\section*{Loss-optimal barrier of a Schottky rectifier: one escape level, two bias states}

\subsection*{Model and conventions}

I describe the diode by one escape level and a cycle with two bias states. The barrier $\phi$ is in volts: the level lies $q\phi$ above the metal Fermi level. I write $V_T=kT/q$. Currents and losses are per unit contact area, and $J_R$ is the magnitude of the reverse current. The temperature is fixed and switching loss is left out.

Carriers reach the level with Boltzmann probability from either side, with an attempt current density $J_0$ that does not depend on $\phi$. During a fraction $D$ of the cycle the diode carries the imposed current $J_F$. During the fraction $1-D$ it blocks $V_R$, and the field lowers the level by $q\Delta$, with $\Delta$ independent of $\phi$.

First I keep only the larger of the two opposing fluxes in each state:
\begin{equation}
J_F=J_0\,e^{(V_F-\phi)/V_T},\qquad
J_R=J_0\,e^{(\Delta-\phi)/V_T}.
\label{eq:fluxes}
\end{equation}
The first relation has unit ideality and gives
\begin{equation}
V_F=\phi-V_T\ln\frac{J_0}{J_F}.
\label{eq:vf}
\end{equation}
The average loss is therefore
\begin{equation}
P(\phi)=D J_F\left(\phi-V_T\ln\frac{J_0}{J_F}\right)
+(1-D)V_R J_0\,e^{(\Delta-\phi)/V_T}.
\label{eq:loss}
\end{equation}

\subsection*{Closed solution}

I differentiate at fixed $J_F$, $V_R$, $D$ and $T$:
\begin{equation}
\frac{dP}{d\phi}=D J_F-\frac{(1-D)V_R J_R}{V_T},\qquad
\frac{d^2P}{d\phi^2}=\frac{(1-D)V_R J_R}{V_T^2}>0 .
\label{eq:derivs}
\end{equation}
The loss is strictly convex, so the zero of the first derivative is its one minimum. There
\begin{equation}
J_R^\ast=\frac{D J_F V_T}{(1-D)V_R},\qquad
(1-D)V_R J_R^\ast=D J_F V_T .
\label{eq:opt}
\end{equation}
Inserting $J_R^\ast$ into \eqref{eq:fluxes} gives the barrier, and \eqref{eq:vf} then gives the forward voltage:
\begin{equation}
\phi^\ast=\Delta+V_T\ln\frac{(1-D)V_R J_0}{D J_F V_T},\qquad
V_F^\ast=\Delta+V_T\ln\frac{(1-D)V_R}{D V_T}.
\label{eq:phi}
\end{equation}
The attempt current $J_0$ has dropped out of $V_F^\ast$. The least loss is
\begin{equation}
P^\ast=D J_F\left(V_F^\ast+V_T\right).
\label{eq:pmin}
\end{equation}

\subsection*{Numbers for a 650 V 4H-SiC diode model}

I take $T=$ 450 K, $D=$ 0.5, $V_R=$ 650 V and $J_F=$ 500 A/cm$^2$. For the attempt current I set $J_0=A T^2$ with an assumed Richardson constant $A=$ 150 A/(cm$^2$\,K$^2$). The assumed lowering is $\Delta=$ 0.15 V. These give $V_T=$ 0.03878 V and $J_0=$ 3.04 × 10⁷ A/cm$^2$. The optimum is then:

\begin{center}
\begin{tabular}{ll}
barrier $\phi^\ast$ & 0.954 V\\
forward voltage $V_F^\ast$ & 0.527 V\\
reverse current $J_R^\ast$ & 0.0298 A/cm$^2$\\
average forward loss & 132 W/cm$^2$\\
average leakage loss & 9.69 W/cm$^2$\\
total $P^\ast$ & 141 W/cm$^2$
\end{tabular}
\end{center}

For an n-type contact I require the metal Fermi level to lie inside the gap, so $q\phi<E_g$, and the lowered barrier to stay positive, so $\phi>\Delta$. The compiled 4H-SiC gap is 3.26 eV (Deguchi 2016, temperature not stated), and I assume this value at 450 K. The optimum satisfies both conditions. Its position is a result of the model, since it rests on the assumed $A$ and $\Delta$.

\subsection*{Cost of missing the optimum}

For a barrier $\phi^\ast+\delta$, the forward loss changes by $D J_F\delta$, and the leakage loss is multiplied by $e^{-\delta/V_T}$. With \eqref{eq:opt} the excess loss is
\begin{equation}
P(\phi^\ast+\delta)-P^\ast
=D J_F V_T\left(\frac{\delta}{V_T}-1+e^{-\delta/V_T}\right).
\label{eq:miss}
\end{equation}
A barrier 0.1 V too high costs 16.0 W/cm$^2$; one too low by the same amount costs 93.1 W/cm$^2$. The sign of this asymmetry is general within the model. For $y=|\delta|/V_T>0$, the low-side excess minus the high-side excess is $2D J_F V_T(\sinh y-y)$, which is positive.

The plot below shows the average loss \eqref{eq:loss} and its two parts against the barrier, with $T=$ 450 K, $D=$ 0.5, $V_R=$ 650 V, $J_F=$ 500 A/cm$^2$, $A=$ 150 A/(cm$^2$\,K$^2$) and $\Delta=$ 0.15 V held fixed. Below $\phi^\ast$ the exponential leakage drives the total up steeply, while above it the total approaches the linear forward loss. The minimum lies where the slopes of the two parts cancel, not where the parts are equal.

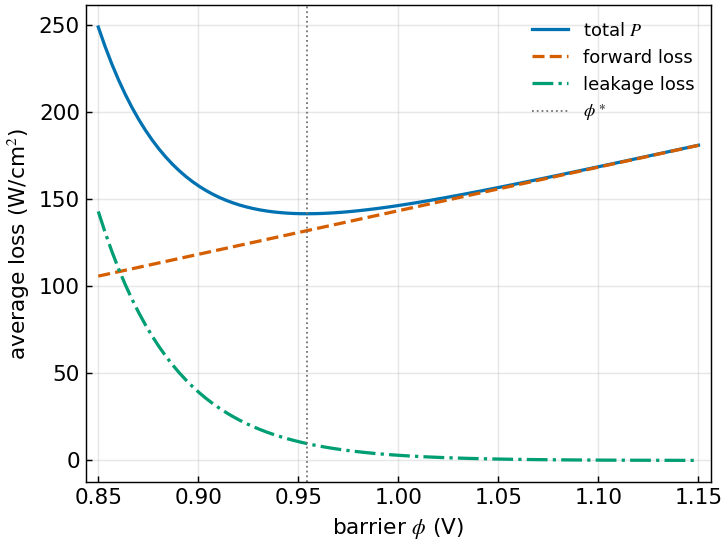

\subsection*{Comparison with the general statement}

The derivation needs less than the one-level model. Let
\begin{equation}
V_F=\phi+f,\qquad J_R=C\,e^{-\phi/V_T},
\label{eq:general}
\end{equation}
where $f$ and $C>0$ may depend on $J_F$, $V_R$, $T$ and the material, but not on $\phi$. The derivatives in \eqref{eq:derivs} are unchanged, and so is \eqref{eq:opt}. A barrier-independent series resistance $r$ adds $J_F r$ to $f$: it raises the total loss and leaves the optimal barrier where it was. My model is the case
\begin{equation}
f=-V_T\ln\frac{J_0}{J_F},\qquad C=J_0e^{\Delta/V_T}.
\end{equation}

Material parameters thus move $\phi^\ast$, while the optimal leakage loss depends on $D$, $J_F$ and $T$ alone. To test this I take a second model contact with assumed $A=$ 30 A/(cm$^2$\,K$^2$) and $\Delta=$ 0.10 V, and find its barrier from the numerical zero of $dP/d\phi$:

\begin{center}
\begin{tabular}{lll}
 & first contact & second contact\\
$\phi^\ast$ (V) & 0.954 & 0.842\\
leakage loss (W/cm$^2$) & 9.69 & 9.69
\end{tabular}
\end{center}

The barriers differ and the leakage losses agree.

\subsection*{Restoring the return fluxes}

Now I keep both fluxes in both bias states. With $J_s=J_0e^{-\phi/V_T}$,
\begin{equation}
J_F=J_s\left(e^{V_F/V_T}-1\right),\qquad
J_R=G J_s,\qquad
G=e^{\Delta/V_T}\left(1-e^{-V_R/V_T}\right).
\end{equation}
The factor $G$ does not depend on the barrier. I use $s=J_s/J_F$ as the variable and define
\begin{equation}
\kappa=\frac{(1-D)V_R G}{D V_T}.
\end{equation}
The loss becomes
\begin{equation}
\frac{P}{D J_F V_T}=\ln\left(1+\frac1s\right)+\kappa s .
\end{equation}
Its derivative with respect to $s$ is $\kappa-1/[s(1+s)]$, which increases with $s$ for $s>0$. The one minimum obeys $s(1+s)=1/\kappa$, so
\begin{equation}
s^\ast=\frac12\left(\sqrt{1+\frac4\kappa}-1\right),\qquad
(1-D)V_R J_R^\ast=\frac{D J_F V_T}{1+s^\ast}.
\label{eq:full}
\end{equation}
The general statement is the limit $s^\ast\to0$, reached for $\kappa\to\infty$. For the first contact $s^\ast=$ 1.25 × 10⁻⁶, and the leakage loss falls below $D J_F V_T$ by the fraction $s^\ast/(1+s^\ast)=$ 1.25 × 10⁻⁶.

The balance $(1-D)V_R J_R^\ast=D J_F kT/q$ is thus exact under the premises of \eqref{eq:general}, and \eqref{eq:full} gives its correction when the forward return flux is kept.